# Which products form at the lowest point?

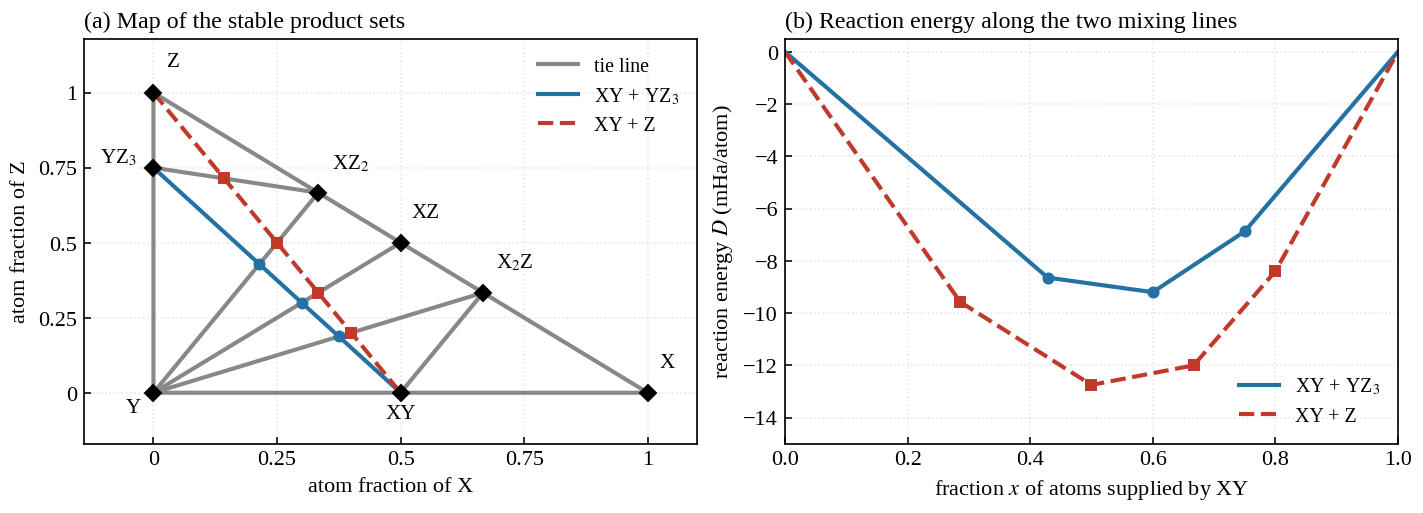

**Ilse:** Both curves in (b) reach their minimum by making the same compound, XZ. With Z as the partner, the reaction simply releases more energy.

**Tomasi:** I think the compound changes too.

**Ilse:** Panel (b) doesn't name any products.

**Tomasi:** Panel (a) does. XY is half X, and neither partner contains X, so the mixture's X fraction is $x/2$. The blue minimum, at $x=0.6$, belongs at 0.3 on the map: the middle blue dot, on the grey line from Y to XZ. Now halve $x$ for the red minimum and find its square.

**Ilse:** That grey line ends at XZ₂. So the reaction is XY + 2Z → XZ₂ + Y. You're right.

**Tomasi:** These are invented elements with a fixed list of phases, and each point takes the lowest-energy products, ignoring temperature and rates. Inside a triangle, the three corner phases fix the chemical potentials, so $D$ runs straight. At these kinks the path crosses a tie line: one product has run out, and the line's two ends remain.

**Ilse:** Then I can write a reaction for any kink. What about the leftmost red one?

**Tomasi:** There, XY supplies two atoms for every five of Z. Find the square, balance the equation, and tell me whether any elemental Y is left.